# Where does the avalanche voltage $V_B=BL/\ln(AL)$ of an impact-ionisation transistor come from?

**Question**

An impact-ionisation transistor is a reverse-biased p-i-n diode whose undoped part is partly covered by a gate. For an ungated length $L$ and an ionisation rate $A\exp(-B/F)$ in a field $F$, I want to derive the avalanche voltage $V_B=BL/\ln(AL)$. How can a smooth function of the field produce a sharp threshold? What happens when $AL\le1$, and which voltage is meant? What does the formula give for a silicon device with an ungated intrinsic region of 200 nm, if the electron and hole rates are replaced by one average?

**Answer**

The threshold comes from feedback between electrons and holes: it is reached when each pair creates, on average, one further pair before it leaves the region. The problems below derive it from four premises.

1. The ungated region is one-dimensional and occupies $0<x<L$. With the gate on, the electron channel under the gate is an equipotential extension of the n⁺ contact and ends at $x=0$. The p⁺ contact begins at $x=L$.
2. The field $F$ points along $+x$, so holes drift towards $+x$ and electrons towards $-x$. Diffusion, recombination, tunnelling and ionisation in the channel or contacts are left out.
3. The carriers are in local equilibrium with the field. A carrier that drifts a distance $dx$ creates on average $\alpha\,dx$ electron-hole pairs, where $\alpha$ depends on the local field and not on the carrier's history.
4. Electrons and holes have the same rate per unit length, with positive constants $A$ (an inverse length) and $B$ (a field):

$$\alpha(F)=A\exp(-B/F).\tag{1}$$

The elementary charge is $q$, the base of natural logarithms is $\mathrm e$, and the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$.

## Problem 1. The field

*Relate the field to the applied reverse voltage, and bound the non-uniformity caused by charge in the region.*

**Solution.** Let $V$ be the drop of electrostatic potential from $x=0$ to $x=L$. Gauss's law reads $dF/dx=\rho/\varepsilon$, so without charge the field is uniform:

$$F=\frac VL,\qquad V=V_R+V_{bi}.\tag{2}$$

Here $V_{bi}$ is the built-in drop at zero bias and $V_R$ is the applied reverse voltage, which by premise 1 falls across the ungated region.

Now admit a net ionised donor density $N$ and carrier densities $n$ and $p$, so that $\rho=q(N+p-n)$. If both kinds of carrier drift at a speed $v$, the current density is $J=qv(n+p)$. Since $|p-n|\le n+p$, we have $|\rho|\le q|N|+J/v$. For constant $N$ and $J$, the field at any two points therefore differs by at most

$$\Delta F=\frac{L}{\varepsilon}\left(q|N|+\frac Jv\right).\tag{3}$$

The uniform-field premise used below is $\Delta F\ll V/L$.

## Problem 2. The multiplication factor

*A hole current density $J_{p0}$ enters at $x=0$ and an electron current density $J_{n0}$ enters at $x=L$. Find the steady total current in terms of the seed $J_0=J_{p0}+J_{n0}$.*

**Solution.** Both electric current densities, $J_p$ and $J_n$, point along $+x$. Pairs are created at the rate $\alpha(J_n+J_p)/q$ per unit volume. Each current grows in the direction in which its carriers move:

$$\frac{dJ_p}{dx}=\alpha(J_n+J_p),\qquad \frac{dJ_n}{dx}=-\alpha(J_n+J_p).\tag{4}$$

Adding the equations shows that $J=J_n+J_p$ is independent of $x$. The first equation then integrates to

$$J_p(L)=J_{p0}+KJ,\qquad K=\int_0^L\alpha\,dx.$$

At $x=L$ the total current is $J=J_p(L)+J_{n0}=J_0+KJ$. Hence

$$M=\frac{J}{J_0}=\frac1{1-K}.\tag{5}$$

Counting generations gives the same result. If a pair is born at $x$, its electron covers the stretch from $x$ to $0$ and its hole the stretch from $x$ to $L$. Together they cross the region once, so the pair creates $K$ further pairs on average, wherever it was born. A seed carrier also crosses the region once, and so

$$M=1+K+K^2+\dots$$

This series sums to (5) for $K<1$ and diverges for $K\ge1$. Thus $K$ varies smoothly with the field while $M$ has a pole at $K=1$. For $K\ge1$, the balance $J=J_0+KJ$ has no positive solution with a positive seed.

## Problem 3. Beyond the pole

*Show that $K=1$ separates decay from growth in time. Take a uniform field, so that $K=\alpha L$, a common drift speed $v$, and no seed.*

**Solution.** The continuity equations are

$$\partial_tp+v\,\partial_xp=\alpha v(n+p),\qquad \partial_tn-v\,\partial_xn=\alpha v(n+p),$$

with $p=0$ at $x=0$ and $n=0$ at $x=L$. These boundary conditions are met by

$$p=C\,\mathrm e^{st}\sin\frac{yx}{L},\qquad n=C\,\mathrm e^{st}\sin\frac{y(L-x)}{L},$$

where $C>0$ and $y$ is a number to be found. Insert this in the hole equation and expand the sine in $n$. The terms in $\cos(yx/L)$ give $y/L=\alpha\sin y$, and those in $\sin(yx/L)$ give $s=\alpha v(1-\cos y)$. The electron equation is the mirror image of the hole equation and yields the same two conditions:

$$K=\frac{y}{\sin y},\qquad s=\frac vL\,K(1-\cos y).\tag{6}$$

As $y$ runs from $0$ to $\pi$, the ratio $y/\sin y$ rises from $1$ to infinity. Each $K>1$ therefore has a solution with positive densities and $s>0$: the current grows without any seed.

For $K<1$, replace the sines by hyperbolic sines. The same steps give $K=y/\sinh y$ and $s=(v/L)K(1-\cosh y)<0$, so this mode decays.

For small $y$, equation (6) gives $K-1\simeq y^2/6$ and $sL/v\simeq y^2/2$, and the hyperbolic branch gives both with the opposite sign. On either side of the threshold, to first order in $K-1$,

$$s\simeq\frac{3v}{L}(K-1).$$

The growth rate changes sign at $K=1$, which we take as the definition of avalanche breakdown.

## Problem 4. The avalanche voltage

*Find the drop $V_B$ at which $K=1$, and the condition for it to exist.*

**Solution.** Equations (1) and (2) give

$$K(V)=AL\exp\left(-\frac{BL}{V}\right).\tag{7}$$

This function rises monotonically from $0$ towards $AL$ as $V$ goes from $0$ to infinity. If $AL>1$, it passes through $1$ once. Taking the logarithm of $K=1$ gives $BL/V_B=\ln(AL)$, that is,

$$\boxed{V_B=\frac{BL}{\ln(AL)},\qquad AL>1.}\tag{8}$$

With the abbreviation $\lambda=\ln(AL)$, the breakdown field is $F_B=B/\lambda$. The voltage $V_B$ is the potential drop across the ungated region, so by (2) the applied reverse voltage at breakdown is $V_B-V_{bi}$.

If $AL\le1$, then $K<1$ at every finite voltage and the model has no breakdown. The mean distance between ionisations, $1/\alpha$, exceeds $1/A$ at every finite field and hence exceeds $L$. For $AL<1$, equation (5) bounds the multiplication by $1/(1-AL)$, and the negative value of $BL/\ln(AL)$ lies outside the range $V>0$ for which (7) was written.

## Problem 5. Length, energy and gate action

*Find the smallest $V_B$ at fixed $A$ and $B$, compare it with the energy needed to create a pair, and show how the gate switches the device.*

**Solution.** Differentiating (8) gives

$$\frac{dV_B}{dL}=B\,\frac{\lambda-1}{\lambda^2}.$$

The derivative is negative for $0<\lambda<1$ and positive for $\lambda>1$. The minimum lies at $\lambda=1$:

$$L_*=\frac{\mathrm e}{A},\qquad V_{\min}=\frac{\mathrm eB}{A}.\tag{9}$$

The logarithmic sensitivities of $V_B$ are

$$\frac{\partial\ln V_B}{\partial\ln B}=1,\qquad\frac{\partial\ln V_B}{\partial\ln A}=-\frac1\lambda,\qquad\frac{\partial\ln V_B}{\partial\ln L}=1-\frac1\lambda.\tag{10}$$

Over a distance $dx$ the field does the work $qF\,dx$ on a carrier, which creates $\alpha\,dx$ pairs. The work per pair is therefore $w=qF/\alpha$. At breakdown $\alpha=1/L$, so $w=qV_B$. As a function of field, $w=(qF/A)\exp(B/F)$ is smallest at $F=B$, where it equals $qV_{\min}$. Each pair costs at least the band gap $E_g$, so energy conservation requires $w\ge E_g$. The rate law (1) meets this requirement at all fields if $qV_{\min}\ge E_g$.

Let the gate cover a further undoped length $L_G$. Model the off state by removing the channel and spreading the same drop $V$ uniformly over $L+L_G$, with the same rate law. For $L\ge L_*$ the avalanche voltage increases with length, so there is a bias window

$$V_B(L)<V<V_B(L+L_G).\tag{11}$$

Inside it, the off state has $K<1$ and carries the finite current $MJ_0$. Turning the gate on shortens the field region to $L$, makes $K>1$, and starts the growth found in Problem 3.

## Problem 6. The steepness of the turn-on

*Near the on state, let the gate voltage $V_G$ change the drop across the ungated region by $dV=\gamma\,dV_G$, with constant $\gamma>0$ and constant seed. Find the swing $S=dV_G/d\log_{10}J$ below breakdown.*

**Solution.** Equation (7) gives $dK/dV=KBL/V^2$. Equation (5) gives $d\ln M=M\,dK$ and $MK=M-1$. Combining them,

$$\frac{d\ln M}{dV}=(M-1)\frac{BL}{V^2},\qquad S=\frac{V^2\ln10}{\gamma BL\,(M-1)}.\tag{12}$$

At breakdown $dK/dV=\lambda/V_B$. To leading order in $V_B-V$,

$$M\simeq\frac{V_B}{\lambda\,(V_B-V)},\qquad S\simeq\frac{V_B-V}{\gamma}\ln10,$$

so the swing of the model tends to zero as $V$ approaches $V_B$.

A current proportional to $\exp(qV_G/k_BT)$ at temperature $T$ has the thermal swing $S_T=(k_BT/q)\ln10$. Since $V<V_B$ in (12), a sufficient condition for $S<S_T$ is

$$M\ge M_*=1+\frac{qV_B^2}{\gamma BL\,k_BT}.\tag{13}$$

## Problem 7. Which average?

*Replace premise 4 by unequal uniform rates $\alpha_n$ and $\alpha_p$. Find the average that preserves the breakdown condition.*

**Solution.** The hole equation becomes

$$\frac{dJ_p}{dx}=\alpha_nJ_n+\alpha_pJ_p=\alpha_nJ+(\alpha_p-\alpha_n)J_p,$$

and $J$ is again independent of $x$. For a seed of electrons alone, $J_p(0)=0$, and the solution is

$$J_p(x)=\alpha_nJ\,\frac{\exp[(\alpha_p-\alpha_n)x]-1}{\alpha_p-\alpha_n}.$$

Because $J=J_p(L)+J_0$, the multiplication diverges when $J_p(L)/J=1$. This means $\exp[(\alpha_p-\alpha_n)L]=\alpha_p/\alpha_n$, or

$$\bar\alpha L=1,\qquad\bar\alpha=\frac{\alpha_n-\alpha_p}{\ln(\alpha_n/\alpha_p)}.$$

The required average is the logarithmic mean. It is symmetric in the two rates, so a seed of holes gives the same threshold.

If the rates have the form (1) with a common $B$ and prefactors $A_n$ and $A_p$, their ratio is independent of the field. Then $\bar\alpha$ has the form (1) too, and (8) holds with

$$A=\frac{A_n-A_p}{\ln(A_n/A_p)}.$$

## Problem 8. The silicon device

*Take an ungated intrinsic region with $L$ = 200 nm at $T$ = 300 K. For silicon use the compiled values $E_g$ = 1.12 eV (Wing 2021) and $\varepsilon_r$ = 11.7 (Ioffe Institute). Assume the following model parameters:*

- *averaged coefficients $A$ = 1.0 × 10⁶ cm⁻¹ and $B$ = 1.5 × 10⁶ V/cm for both carriers;*
- *a built-in drop $V_{bi}$ = 1 V and a drift speed $v$ = 1.0 × 10⁷ cm/s;*
- *a residual doping $|N|$ = 1.0 × 10¹⁵ cm⁻³;*
- *a gated length $L_G$ = 200 nm and a gate coupling $\gamma$ = 0.5.*

*Find the avalanche voltage, check the field and energy conditions, and describe the switching.*

**Solution.** The results rest on the assumed parameters and belong to this model of the device.

**Threshold.** The product $AL$ = 20 exceeds $1$, so breakdown exists. With $\lambda$ = 2.996 and $BL$ = 30 V, equation (8) gives $V_B$ = 10.01 V and $F_B$ = 5.01 × 10⁵ V/cm. Below this voltage, equations (7) and (5) give:

| $V$ (V) | $K$ | $M$ |
|---|---|---|
| 6 | 0.135 | 1.16 |
| 8 | 0.470 | 1.89 |
| 9 | 0.713 | 3.49 |
| 9.9 | 0.966 | 29.4 |

By (10), the logarithmic sensitivity of $V_B$ is 0.666 for $L$ and −0.334 for $A$. Doubling the assumed $A$ lowers $V_B$ to 8.13 V, whereas doubling $B$ doubles it.

**Uniform field.** The doping term of (3) is 3100 V/cm, or 0.62 % of $F_B$. The mobile-charge term stays below 1 % of $F_B$ for current densities below 2600 A/cm². The multiplication factors and the growth rate apply while the sum of the two terms is small compared with $V/L$.

**Energy.** Equation (9) gives $L_*$ = 27.2 nm and $V_{\min}$ = 4.08 V. The smallest work per pair, 4.08 eV, exceeds the band gap of 1.12 eV, so the assumed coefficients satisfy the energy requirement.

The plot below shows the avalanche voltage (8) against the length of the field region at $B$ = 1.5 × 10⁶ V/cm, for the assumed $A$ = 1.0 × 10⁶ cm⁻¹ and for twice that value. For the assumed $A$, the voltage diverges as $L$ falls towards $1/A$ = 10 nm, passes through $V_{\min}$ at $L_*$, and rises again for longer regions. The device lies on this rising branch both with the gate on (200 nm) and with it off (400 nm), and the voltages at these two lengths bound the window (11).

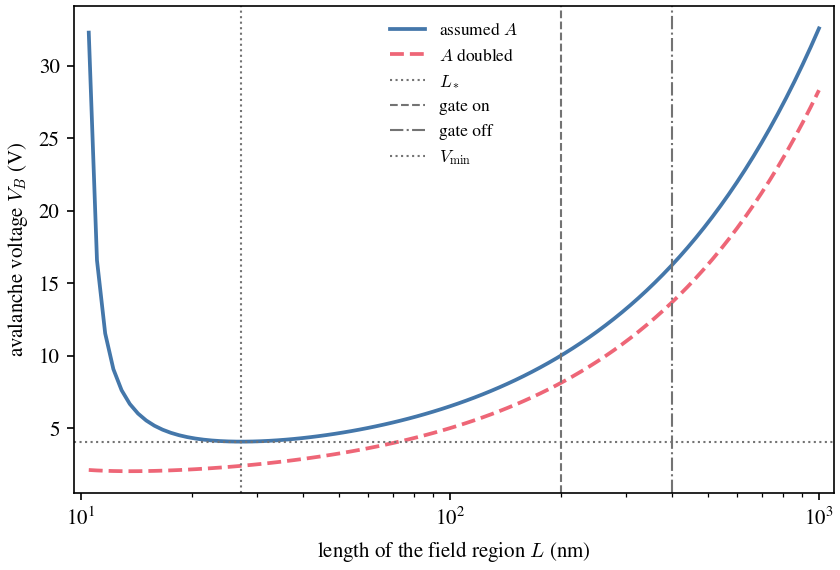

**Swing.** The thermal swing is 59.5 mV per decade. By (13), the swing of the model is smaller than this once $M$ reaches 260. Inverting (5) and (7) places that point 12.9 mV below $V_B$.

**Switching.** Since $L>L_*$, the window (11) exists, and it extends from 10.0 V to 16.3 V. Choose a drop of 11 V inside it. With the gate off, $K$ = 0.171 and $M$ = 1.21. With the gate on, $K$ = 1.31; equation (6) then has the root $y$ = 1.23, and the growing mode increases by a factor $\mathrm e$ every 2.3 ps.

With the gate on, the 200 nm region of this model thus breaks down at a potential drop of **10.0 V**, which corresponds to an applied reverse voltage of **9.0 V**.